Dear colleague,

The first estimate below for your Ge Esaki diode is **wrong**: it applies the direct Zener formula to the indirect gap of Ge.

**The wrong attempt.** Take two symmetric bands, a uniform field $F$, zero transverse wavevector and no scattering. With gap $E_g$, band-edge mass $m^*$, reduced mass $m_r=m^*/2$ and elementary charge $e$, the tunnelling probability is

$$T=e^{-S},\qquad S=\frac{\pi\sqrt{m_r}\,E_g^{3/2}}{2\hbar eF}.\tag{1}$$

Let $F$ = 0.05 V/nm and assume $m^*$ = 0.04 electron masses, so the probabilities below are the model's. Now set

$$E_g=E_{\rm fund},\tag{2}$$

the fundamental gap of Ge, 0.66 eV (compiled value, Wing 2021). Then $S$ = 8.63, and the wrong answer is $T$ = 1.8 × 10⁻⁴.

**The symptom.** Equation (1) belongs, as derived below, to the Hamiltonian

$$H=\begin{pmatrix}E_g&\hbar vk\\ \hbar vk&0\end{pmatrix},\qquad E_\pm=\frac{E_g}{2}\pm\sqrt{\frac{E_g^2}{4}+\hbar^2v^2k^2},$$

where $k$ is the wavevector along the field, $v$ is the interband velocity and energies start at the valence edge. The smallest separation at equal $k$ is $E_g$. The attempt therefore implies a direct gap of 0.66 eV, whereas the compiled direct gap is $E_{\rm dir}$ = 0.8 eV (Waroquiers 2013).

**The faulty line** is (2). Since $E_{\rm fund}<E_{\rm dir}$, the fundamental band edges lie at different wavevectors, but both band edges of $H$ lie at $k=0$. The gap in $H$ is therefore not the fundamental gap of Ge.

**The mended derivation.** Expanding $E_\pm$ about $k=0$ gives $m^*=E_g/(2v^2)$. Inside the gap put $k=i\kappa$. Then $\det(H-E)=0$ reads $\hbar^2v^2\kappa^2=E(E_g-E)$, or

$$\frac{\hbar^2\kappa^2}{2m^*}=E\left(1-\frac{E}{E_g}\right).$$

This branch joins the two edges at $k=0$, so $E_g$ is the direct gap. Along the tunnelling path the energy above the local valence edge is $E=eFx$. The WKB exponent is

$$S=2\int_0^{E_g/eF}\kappa\,dx=\frac{2}{\hbar veF}\int_0^{E_g}\sqrt{E(E_g-E)}\,dE=\frac{\pi E_g^2}{4\hbar veF},$$

because the last integral is the area of a semicircle, $\pi E_g^2/8$. Substituting $v=\sqrt{E_g/(4m_r)}$ gives (1).

You can check this in the time domain, where $\hbar k=-eFt$. In the basis that diagonalises the $k$-dependent part of $H$, two levels cross with relative slope $2veF$ and constant coupling $E_g/2$. For a linear sweep from $t=-\infty$ to $+\infty$, the Landau–Zener probability of changing band is

$$T=\exp\left[-\frac{2\pi(E_g/2)^2}{\hbar\,(2veF)}\right]=\exp\left(-\frac{\pi E_g^2}{4\hbar veF}\right),$$

the same result. With $E_g=E_{\rm dir}$, the tunnelling length $E_g/eF$ is 16 nm, $S$ = 11.5, and the direct probability is $T$ = 1.0 × 10⁻⁵.

**The size of the error.** At equal $m^*$ and $F$, the attempt multiplies the exponent by $(E_{\rm fund}/E_{\rm dir})^{3/2}$ = 0.749. It thus overestimates the direct probability by a factor of 18. Since $S\propto1/F$, halving the field squares this factor, to 320.

The plot below shows $T$ from (1) against $F$ for both choices of the gap, with $m^*$ held at 0.04 electron masses. The wrong curve lies above the direct one at every field. On the logarithmic axis their separation grows as $1/F$, so it doubles between the marked fields of 0.05 and 0.025 V/nm.

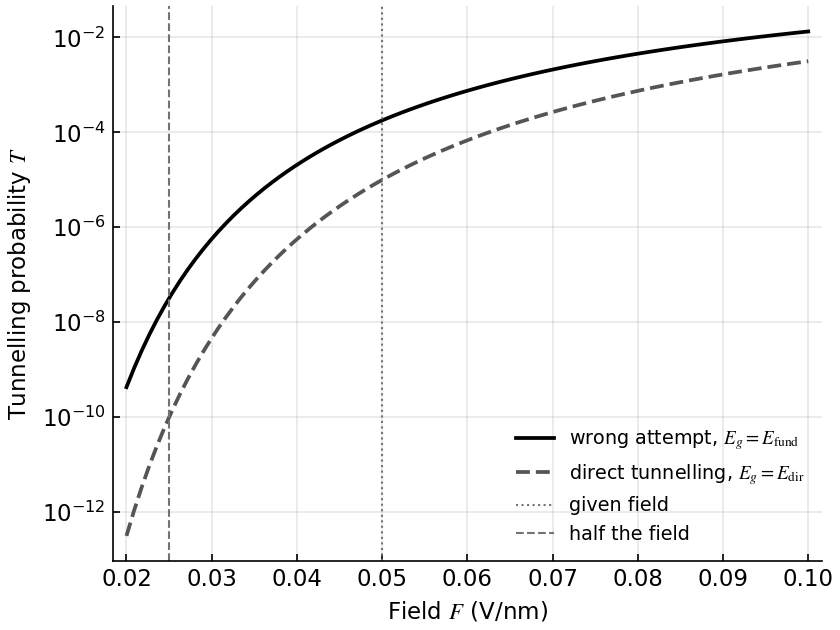

The attempt also misplaces the threshold. Elastic direct tunnelling needs a total band bending of at least $E_{\rm dir}$ across your junction, 0.14 eV more than (2) suggests. For a bending between $E_{\rm fund}$ and $E_{\rm dir}$, the attempt predicts transmission although the direct channel has no final state.